## Lowering of the retention activation energy by tunnelling enhancement

### Conventions and statement

A storage node loses charge through a trap in the depletion layer of its junction. The leakage current is

$$I = I_0\,(1+G),$$

where $I_0$ is the thermal generation current without tunnelling and $G$ is the enhancement by tunnelling. The field magnitude $F$ at the trap is held fixed while the temperature $T$ changes and while the node discharges. If the cell fails after the loss of a fixed charge $Q_c$, the retention time is $t_r = Q_c/I$.

With $\beta = 1/(kT)$, the apparent activation energy of retention is the local slope of the Arrhenius plot:

$$E_a = \frac{d\ln t_r}{d\beta} = -\frac{d\ln I}{d\beta}, \qquad E_{a0} = -\frac{d\ln I_0}{d\beta}.$$

The elementary charge is $q$. The enhancement in its closed form is

$$G = 2\sqrt{3\pi}\,\frac{F}{F_0}\,\exp\!\left[\left(\frac{F}{F_0}\right)^2\right], \qquad F_0 = \frac{\sqrt{24\,m\,(kT)^3}}{q\hbar},$$

with a tunnelling mass $m$ that does not depend on temperature. The result to be derived is, for $G \gg 1$,

$$\boxed{E_a = E_{a0} - \tfrac{3}{2}kT - 3kT\left(\frac{F}{F_0}\right)^2}$$

The first derivation differentiates the closed form. The second starts from the tunnelling barrier, differentiates before the integral for $G$ is evaluated, and obtains the lowering from a mean energy.

### First derivation: logarithmic derivative of the closed form

Write $r = F/F_0$. Since $-d/d\beta = kT^2\,d/dT$, the definition of $E_a$ gives

$$E_a = E_{a0} + kT\,\frac{d\ln(1+G)}{d\ln T} = E_{a0} + kT\,\frac{G}{1+G}\,\frac{d\ln G}{d\ln T}.$$

The logarithm of the enhancement is

$$\ln G = \ln\!\left(2\sqrt{3\pi}\right) + \ln r + r^2 .$$

At fixed $F$, the law $F_0 \propto T^{3/2}$ means $d\ln r/d\ln T = -3/2$. Therefore

$$\frac{d\ln G}{d\ln T} = (1+2r^2)\left(-\frac32\right) = -\frac32 - 3r^2 .$$

Insertion gives an expression for any size of $G$:

$$E_a = E_{a0} - \frac{G}{1+G}\;kT\left(\frac32 + 3r^2\right).$$

For $G \gg 1$ the fraction $G/(1+G)$ tends to 1, and the boxed result follows. The term $3kT/2$ comes from the prefactor $F/F_0$, and the term $3kT\,r^2$ comes from the exponential.

### Second derivation: mean tunnelling depth

**The barrier integral.** A carrier sits in a trap at a depth $\Delta$ below the band edge. It is excited thermally to a level at depth $\varepsilon$ below the edge, with Boltzmann weight $e^{-\beta(\Delta-\varepsilon)}$, and leaves from there. For $\varepsilon<0$ it passes over the edge with probability 1. For $\varepsilon>0$ it tunnels through a triangular barrier of height $\varepsilon$ and slope $qF$. The semiclassical probability is $e^{-S}$ with

$$S(\varepsilon) = \frac{2}{\hbar}\int_0^{\varepsilon/(qF)}\!\sqrt{2m(\varepsilon-qFx)}\;dx = \frac{4\sqrt{2m}\,\varepsilon^{3/2}}{3\hbar qF}.$$

The emission rate, normalised so that it equals $e^{-\beta\Delta}$ without tunnelling, is

$$\beta\int_{-\infty}^{0} e^{-\beta(\Delta-\varepsilon)}d\varepsilon + \beta\int_0^{\Delta} e^{-\beta(\Delta-\varepsilon)-S(\varepsilon)}d\varepsilon = e^{-\beta\Delta}(1+G),$$

$$G = \beta\int_0^{\Delta} e^{\beta\varepsilon - S(\varepsilon)}\,d\varepsilon .$$

Electron and hole emission are taken to have the same $G$, so the generation current is multiplied by $1+G$.

**Differentiation.** The action $S$ and the depth $\Delta$ do not contain $\beta$. Hence

$$\frac{d\ln G}{d\beta} = \frac1\beta + \langle\varepsilon\rangle, \qquad \langle\varepsilon\rangle = \frac{\int_0^\Delta \varepsilon\, e^{\beta\varepsilon-S}\,d\varepsilon}{\int_0^\Delta e^{\beta\varepsilon-S}\,d\varepsilon},$$

and for $G\gg1$

$$E_a = E_{a0} - kT - \langle\varepsilon\rangle .$$

The activation energy falls by the mean depth at which carriers tunnel, plus $kT$ from the normalising factor $\beta$.

**The most probable depth.** Set $\varepsilon = kT\,y$. The exponent becomes $y - \kappa y^{3/2}$, with

$$\kappa = \frac{4\sqrt{2m(kT)^3}}{3\hbar qF}.$$

It is stationary where $1 = \tfrac32\kappa\sqrt{y}$, that is at

$$y = a = \frac{4}{9\kappa^2} = \frac{(q\hbar F)^2}{8m(kT)^3} = 3\left(\frac{F}{F_0}\right)^2 .$$

**The mean depth.** Substitute $y = a s^2$. Because $\kappa = 2/(3\sqrt a)$, the exponent is $a\varphi(s)$ with $\varphi = s^2 - \tfrac23 s^3$. Let the upper limit go to infinity and define

$$M_n = \int_0^\infty s^n e^{a\varphi(s)}\,ds .$$

With $dy = 2as\,ds$, the enhancement and the mean are

$$G = 2aM_1, \qquad \langle y\rangle = a\,\frac{M_3}{M_1}.$$

The derivative $\varphi' = 2s-2s^2$ supplies two relations. Integrating $d(e^{a\varphi})/ds$ and $d(s\,e^{a\varphi})/ds$ from zero to infinity gives

$$-1 = 2a(M_1-M_2), \qquad 0 = M_0 + 2a(M_2-M_3).$$

Elimination of $M_2$ yields

$$M_3 = M_1 + \frac{1+M_0}{2a}, \qquad \langle y\rangle = a + \frac{1+M_0}{2M_1}.$$

For the last fraction, put $s = 1+t$. Then

$$\varphi = \tfrac13 - t^2 - \tfrac23t^3 .$$

On $s\ge0$ the maximum lies at $s=1$. As $a$ grows, the weight $e^{a\varphi}$ contracts onto this point with a width $(2a)^{-1/2}$, so $M_0/M_1\to1$. At the same time $M_1$ grows without bound, so $1/M_1\to0$. Thus

$$\langle\varepsilon\rangle \to kT\left(a+\frac12\right) = 3kT\left(\frac{F}{F_0}\right)^2 + \frac12kT .$$

Together with the $kT$ found by differentiation, this is the boxed result. The term $3kT(F/F_0)^2$ is the most probable tunnelling depth. The term $3kT/2$ is the sum of $kT$ from the normalisation and $kT/2$ from the distance between the mean and the most probable depth.

### Silicon midgap trap

The field is 7 × 10⁵ V/cm. The gap of silicon is 1.12 eV at 300 K (compiled value, Wing 2021), and a midgap trap has $\Delta = E_g/2$. The model keeps this gap and the prefactor of $I_0$ independent of temperature, so $E_{a0} = \Delta$. The tunnelling mass is an assumed parameter, $m =$ 0.25 electron masses. The energies below are therefore those of the model.

| Quantity | 300 K | 360 K |
|---|---|---|
| $kT$ (meV) | 25.9 | 31.0 |
| $F_0$ (V/cm) | 3.69 × 10⁵ | 4.85 × 10⁵ |
| $F/F_0$ | 1.90 | 1.44 |
| $G$ | 427 | 71.3 |
| $3kT/2$ (eV) | 0.0388 | 0.0465 |
| $3kT(F/F_0)^2$ (eV) | 0.279 | 0.194 |
| $E_{a0}$ (eV) | 0.560 | 0.560 |
| $E_a$ (eV) | 0.242 | 0.319 |

The enhancement exceeds 10 at both temperatures. At 300 K the apparent energy is lowered by 0.318 eV, from 0.560 eV to 0.242 eV.

The limits used can be removed within the barrier model. With the finite upper limit $\Delta$ and the full factor $1+G$,

$$E_a = E_{a0} - \frac{G}{1+G}\left(kT+\langle\varepsilon\rangle\right),$$

where $G$ and $\langle\varepsilon\rangle$ are the integrals from zero to $\Delta$. Numerical integration at 300 K gives 0.246 eV, which is 4.6 meV above the boxed result.

At which fields does the boxed result reproduce the full barrier model? The plot shows $E_a$ from both against $F$ at 300 K, with $E_{a0} =$ 0.560 eV and $m =$ 0.25 electron masses held fixed. The two curves nearly coincide at intermediate fields, while the boxed result lies too low at weak fields, where $G\gg1$ fails, and again at the strongest fields, where the finite upper limit $\Delta$ cuts into the integrals.

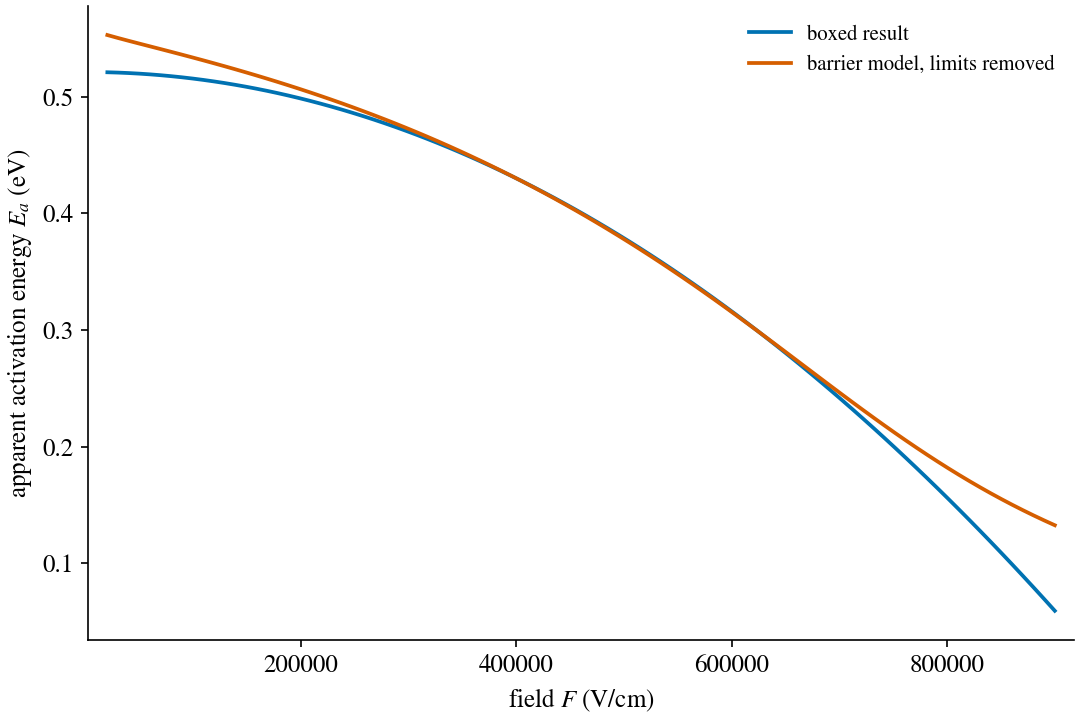

The apparent energy itself depends on temperature. Since $(F/F_0)^2\propto T^{-3}$, at constant $E_{a0}$

$$\frac{dE_a}{dT} = -\frac32k + 6k\left(\frac{F}{F_0}\right)^2 .$$

This is positive for $F/F_0>1/2$, a condition that both columns meet. The slope of $\ln t_r$ against $1/(kT)$ then decreases towards lower temperature. A straight line drawn through the point at 360 K with the local slope there therefore overestimates the retention time at 300 K in this model.

### What each route assumes

**Both routes** assume:

- one leakage path, with $I=I_0(1+G)$;
- a fixed charge loss $Q_c$ at failure;
- a field $F$ independent of temperature and constant during the discharge;
- $G\gg1$ in the final step.

**The first route** further assumes the closed form of $G$ and the scaling $F_0\propto T^{3/2}$. The differentiation needs neither the value of the mass nor a barrier shape. Given these premises, the expression with $G/(1+G)$ holds for any $G$, and the boxed form follows in the limit of large $G$.

**The second route** does not use the closed form. It assumes:

- Boltzmann weights for the excited levels;
- the semiclassical probability $e^{-S}$ with prefactor 1;
- a triangular barrier with a constant mass;
- equal enhancement of electron and hole emission;
- a trap depth $\Delta$ independent of temperature;
- $a=3(F/F_0)^2\gg1$;
- a depth $\Delta/kT$ that exceeds $a$ by many widths $\sqrt{2a}$, so that the upper limit may go to infinity.

The relation $E_a=E_{a0}-kT-\langle\varepsilon\rangle$ needs less: it holds for any action $S(\varepsilon)$ that does not depend on temperature. The triangular shape enters when $\langle\varepsilon\rangle$ is evaluated.

The premises of the two routes agree in the limit of large $a$. There the Gaussian part of the weight gives $M_1\to e^{a/3}\sqrt{\pi/a}$, hence

$$G = 2aM_1 \to 2\sqrt{\pi a}\;e^{a/3} = 2\sqrt{3\pi}\,\frac{F}{F_0}\,\exp\!\left[\left(\frac{F}{F_0}\right)^2\right],$$

which is the closed form from which the first route starts.